# Optimum dose for the latent-image gradient, and the exposure latitude of a threshold edge

I work with a diazonaphthoquinone (DNQ) resist in which light converts the inhibitor. My conventions:

- $m$ is the fraction of inhibitor left, with $m=1$ before exposure.
- $x$ is the lateral coordinate across the feature.
- $I(x)>0$ is the dimensionless image, constant in time, with mean 1 over a period.
- $E$ is the mean dose in the top plane of the resist, so the local dose is $E\,I(x)$.
- $C$ is the conversion coefficient, an area per energy.
- $L(x)=d\ln I/dx$ is the log-slope of the image.
- $u=C\,E\,I(x)$ is the scaled local dose.

There is no diffusion. Until Problem 7 I stay in the top plane, where the local intensity doesn't depend on the conversion beneath it.

## Problem 1. From the image to the chemical gradient

Inhibitor is converted at a rate proportional to the local intensity and to the amount left. Find $m(x)$ after dose $E$, and express $dm/dx$ through $m$ and $L$.

**Solution.** Let $D$ be the local dose received so far. The rate law reads

$$\frac{dm}{dD}=-C\,m,\qquad m(0)=1 .$$

It integrates to $m=e^{-CD}$. At the end of the exposure $D=E\,I(x)$, so

$$m(x)=e^{-C E I(x)}=e^{-u(x)} .$$

I differentiate at fixed $E$. Since $du/dx=CE\,dI/dx=u\,L$,

$$\frac{dm}{dx}=-u\,m\,L=m\ln m\;L .$$

Because $0<m<1$, the logarithm is negative: inhibitor rises where the image falls. The magnitude is

$$\left|\frac{dm}{dx}\right|=m\ln\!\frac1m\;|L| .$$

The gradient has split into two factors. The optics supply $|L|$, which the dose leaves alone. The chemistry supplies $m\ln(1/m)$, which the dose sets.

## Problem 2. The best dose at a fixed place

I hold $x$ fixed at a point with $L\neq0$ and vary $E$. Which $m$ gives the largest gradient, and how far may the dose stray before the gradient drops to 95 percent of its maximum?

**Solution.** At fixed $x$ the factor $|L|$ is a constant, and the chemical factor is $g(u)=u\,e^{-u}$. Its derivative,

$$g'(u)=(1-u)\,e^{-u},$$

is positive for $u<1$ and negative for $u>1$. The maximum is therefore at $u=1$, which means

$$m=\frac1e,\qquad E^*=\frac{1}{C\,I(x)},\qquad \left|\frac{dm}{dx}\right|_{\max}=\frac{|L|}{e}.$$

For the tolerance I write the dose as $E=E^*e^{\delta}$, so that $u=e^\delta$. Relative to the maximum,

$$\ln\frac{g}{g_{\max}}=1+\delta-e^{\delta}=-\frac{\delta^2}{2}-\frac{\delta^3}{6}-\dots$$

The linear term is absent, so a small dose error costs gradient in second order. Setting the left side to the logarithm of 0.95 and solving for both roots, I get dose factors of 0.713 and 1.36 relative to $E^*$.

The cubic term makes the two sides unequal. Half the optimum dose leaves a fraction $\sqrt e/2=$ 0.824 of the best gradient, while twice the optimum leaves $2/e=$ 0.736. For errors by a factor of two, underexposure costs less.

## Problem 3. The steepest place at a fixed dose

Now I hold $E$ fixed and move along $x$. Is the steepest point of $m(x)$ also at $m=1/e$?

**Solution.** This is a different maximisation, because $L$ now varies. From $dm/dx=-u\,m\,L$ and $du/dx=uL$,

$$\frac{d^2m}{dx^2}=u\,m\left[(u-1)L^2-\frac{dL}{dx}\right].$$

An interior maximum of $|dm/dx|$ needs the bracket to vanish:

$$u=1+\frac{dL/dx}{L^2}.$$

If $\ln I$ is linear in $x$, then $dL/dx=0$ and the bracket vanishes at $u=1$, or $m=1/e$. A curved $\ln I$ shifts the point.

With primes for derivatives in $x$, I use $L'=I''/I-L^2$ and obtain the same condition as

$$u=\frac{I\,I''}{(I')^2}.$$

Since $u>0$, the steepest point has $I''>0$. At an inflection of the image with $I'\neq0$ the right side is zero, and no positive dose can satisfy the condition there.

So I must read the rule $m=1/e$ as a statement about dose: *at a chosen edge position, this dose gives the largest gradient*. It doesn't say that the profile $m(x)$ is steepest where it crosses $1/e$.

## Problem 4. Exposure latitude of a threshold resist

Development removes resist where $m<m_c$ and leaves it where $m>m_c$. A bright space of width $w$ has two mirror-symmetric edges. To first order, what full range of dose keeps the width within ±10 percent of nominal?

**Solution.** In Problem 1, $m$ depends on $E$ and $x$ through the product $E\,I(x)$. An edge at $m=m_c$ thus sits where

$$E\,I(x_e)=\frac{1}{C}\ln\frac{1}{m_c}=\text{constant}.$$

Taking the logarithmic differential,

$$d\ln E+L(x_e)\,dx_e=0 .$$

At the right-hand edge the image falls outward, $L<0$, and so $dx_e=d\ln E/|L|$. The left-hand edge moves outward by the same amount. Both movements add to the width:

$$\frac{dw}{d\ln E}=\frac{2}{|L|}.$$

Let the permitted change be $\pm f w$. The full width range is $2fw$, and the full dose range is

$$\frac{\Delta E}{E}=\frac{|L|}{2}\,2fw=f\,w\,|L| .$$

With $f=$ 0.1 this becomes

$$\frac{\Delta E}{E}=0.1\;w\left|\frac{d\ln I}{dx}\right| .$$

The factors deserve a check. The tolerance has two signs, which gives a 2. The feature has two moving edges, which takes the 2 away again. If one edge were pinned and the other moved, $dw/d\ln E$ would be $1/|L|$ and the range would double.

A dark line between two such edges shrinks by the amount a space would grow, so the same formula holds with $w$ as the line width.

## Problem 5. What the choice of threshold changes

The latitude in Problem 4 doesn't contain $m_c$. What, then, do I gain by placing the edge at $m=1/e$? Suppose the developer threshold shifts by a small $\delta m$ at fixed dose.

**Solution.** The edge follows the contour of the new threshold. To first order,

$$|\delta x|=\frac{|\delta m|}{|dm/dx|}=\frac{|\delta m|}{m_c\ln(1/m_c)\,|L|}.$$

By Problem 2 the denominator is largest at $m_c=1/e$, where

$$|\delta x|_{\min}=\frac{e\,|\delta m|}{|L|}.$$

The two sensitivities are now separate:

- **Dose errors** move the edge by $\delta\ln E/|L|$, whatever the threshold.
- **Threshold errors** move it by an amount that also depends on $m_c$, with the minimum at $1/e$.

Dose and threshold can't be chosen independently if the edge must land on a target $x_e$. The edge condition fixes the dose to size,

$$E_{\rm size}=\frac{\ln(1/m_c)}{C\,I(x_e)} .$$

Reaching the optimum at that target therefore means pairing $E^*=1/[C\,I(x_e)]$ with a development process whose threshold is $1/e$. Raising the dose alone moves the edge away from the target.

When a threshold shift is common to both edges, the width changes by $2|\delta x|$. At the optimum I multiply the relative width error by the dose latitude:

$$\frac{|\delta w|}{w}\cdot\frac{\Delta E}{E}=\frac{2e\,|\delta m|}{w|L|}\cdot f\,w|L|=2e\,f\,|\delta m| .$$

The log-slope cancels. At given $f$ and $\delta m$, an image with twice the dose latitude has half the width error from the developer.

## Problem 6. An i-line image and its finite dose range

Equal lines and spaces of pitch $p=$ 700 nm are imaged at the i-line wavelength $\lambda=$ 365 nm with numerical aperture 0.5 in air. Mask, source and pupil are mirror-symmetric. Find the form of $I(x)$, its log-slope at the nominal edge, and the dose range without linearising.

**Solution.** For each source point, the image field contains lateral frequencies up to $\mathrm{NA}/\lambda$ in magnitude. Intensity contains differences of two such frequencies, up to $2\mathrm{NA}/\lambda$. A harmonic $n/p$ can therefore appear if

$$\frac np\le\frac{2\,\mathrm{NA}}{\lambda},\qquad\text{or}\qquad n\le\frac{2\,\mathrm{NA}\,p}{\lambda}=1.92.$$

The first harmonic passes and the second doesn't. Summing over source points preserves this limit. With $x=0$ at the centre of the bright space, symmetry removes the sine term:

$$I(x)=1+V\cos\frac{2\pi x}{p},\qquad 0<V<1 .$$

I take this lateral shape over into the top plane of the resist. The visibility $V$ depends on illumination and focus; for the model I use the assumed value $V=$ 0.8.

The nominal space has $w=p/2$, with edges at $x=\pm p/4$. There $I=1$ and

$$|L|=\frac{2\pi V}{p},\qquad w|L|=\pi V .$$

The first-order latitude is $f\pi V$, which gives 25.1 percent.

For the finite range I put the edges at $\pm(p/4)(1\pm f)$. The image there is $1\mp Vs$ with $s=\sin(\pi f/2)$. Since $E\,I$ is constant at the edge, the limiting doses are

$$\frac{E_+}{E}=\frac{1}{1-Vs},\qquad \frac{E_-}{E}=\frac{1}{1+Vs},$$

and their difference is

$$\frac{E_+-E_-}{E}=\frac{2Vs}{1-V^2s^2}.$$

This comes to 25.4 percent. The first-order formula differs from it by 1.2 percent of its own value. As $f\to0$ the finite expression tends to $f\pi V$, in agreement with Problem 4.

The window is not centred on the nominal dose: it extends 14.3 percent upward and 11.1 percent downward.

## Problem 7. A plane below a bleaching layer

Let unconverted inhibitor absorb with coefficient $A\,m$, while its product and the resin are transparent. Light travels straight down without reflection. What happens at depth $z$ to the optimum dose and to the latitude?

**Solution.** Let $y(z)$ be $C$ times the dose received at depth $z$, so that $m=e^{-y}$ and $y(0)=u$. If $J$ is the local intensity, then $\partial J/\partial z=-A\,m\,J$, and the rate law gives $C\,m\,J=-\partial m/\partial t$. Integrating the absorption law over time,

$$\frac{dy}{dz}=-A\,(1-m)=-A\,(1-e^{-y}).$$

Separation of variables gives $\ln(e^y-1)=\ln(e^u-1)-Az$. With $a=e^{-Az}$,

$$m=\frac{1}{1+a\,(e^{u}-1)} .$$

At $z=0$ this returns $e^{-u}$. The gradient at depth is $|dm/dx|=G\,|L|$, where

$$G(u)=\frac{u\,a\,e^u}{[1+a(e^u-1)]^2}.$$

Setting $d\ln G/du=0$ leads to

$$u\,\bigl[1-2(1-a)\,m\bigr]=1 .$$

The bracket increases with $u$, because $m$ decreases. Where the bracket is positive the left side therefore rises steadily, so there is one root. For $a<1$ the bracket is below 1, and the root lies above $u=1$: the deeper plane needs more incident dose.

For an assumed optical depth $Az=$ 0.5 the optimum is $u=$ 1.39, with $m=$ 0.354 and $G=$ 0.423. The top plane has $G_{\max}=1/e=$ 0.368. In this model, bleaching raises the attainable gradient at depth, since brighter places also clear the absorber above them faster.

The latitude formula keeps its form. At fixed depth $m$ is a strictly decreasing function of $u$, so a threshold edge still follows $E\,I(x_e)=$ constant. I repeat Problem 4 with $w$ and $L$ taken at the edge in that plane.

## Problem 8. DNQ conversion at the i-line feature edge

I now apply the results to the top-plane edge of Problem 6. The model resist has an assumed $C=$ 0.015 cm²/mJ. Compare a threshold of $1/e$ with an assumed threshold $m_c=$ 0.6, both printed to size. Take an assumed threshold shift $\delta m=$ 0.02. Then locate the steepest point of the profile at the optimum dose.

**Solution.** At the edge $I=1$ and $|L|=2\pi V/p=$ 0.00718 nm⁻¹. The optimum dose is

$$E^*=\frac1C,$$

or 66.7 mJ/cm², and the gradient there is $|L|/e=$ 0.00264 nm⁻¹. For the other threshold I use $E_{\rm size}=\ln(1/m_c)/C$ and the results of Problem 5.

| Quantity | Threshold $1/e$ | Threshold 0.6 |
|---|---|---|
| Dose to size (mJ/cm²) | 66.7 | 34.1 |
| Gradient relative to the optimum | 1 | 0.833 |
| Shift per edge for $\delta m$ (nm) | 7.57 | 9.09 |
| First-order dose latitude (percent) | 25.1 | 25.1 |

The last row is the same in both columns, as Problem 4 requires. The higher threshold saves dose and pays for it with a larger edge shift when the developer varies.

At the optimum, the finite window from Problem 6 runs from 59.3 to 76.2 mJ/cm². At the optical depth of Problem 7, a point with $I=1$ would need 92.5 mJ/cm² for its own largest gradient. One dose can't optimise both planes at that lateral position.

For the steepest point I set $CE=1$ and $\theta=2\pi x/p$. The condition $u=I\,I''/(I')^2$ becomes

$$V\sin^2\theta=-\cos\theta .$$

This is a quadratic in $\cos\theta$ whose two roots have product $-1$. The root within the allowed range is

$$\cos\theta=b-\sqrt{1+b^2},\qquad b=\frac{1}{2V}.$$

It puts the steepest point at $x=$ 240 nm, whereas the printed edge is at 175 nm. The inhibitor fraction at the steepest point is 0.573, and the gradient is 0.00343 nm⁻¹, larger than at the edge.

This doesn't contradict the optimum. At the printed edge, any other dose would give a smaller gradient than $E^*$ does. The steeper point lies on the dark side, where the log-slope of the image is larger.

The gradient $|dm/dx|$ in the top plane is plotted against the lateral position $x$ for half the optimum dose, the optimum dose $E^*$ and twice that dose, with $V=$ 0.8 and $p=$ 700 nm held fixed. At the target edge the curve for $E^*$ is the highest of the three, yet every curve peaks farther out, on the dark side. Twice the optimum dose gives the highest peak but the smallest gradient at the target edge.

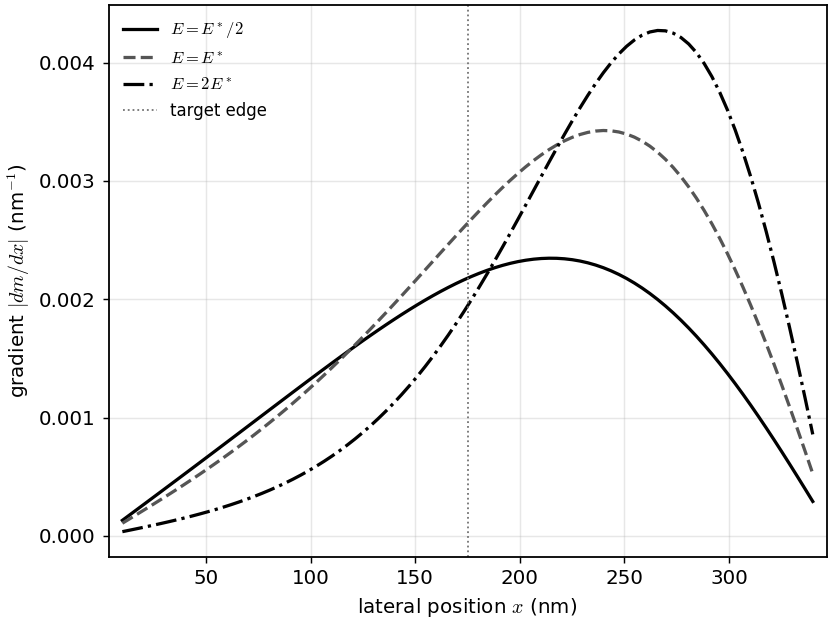

For this edge, then, I choose the dose and development together so that $m=1/e$ falls on the target, and I obtain the dose latitude separately from $f\,w\,|d\ln I/dx|$.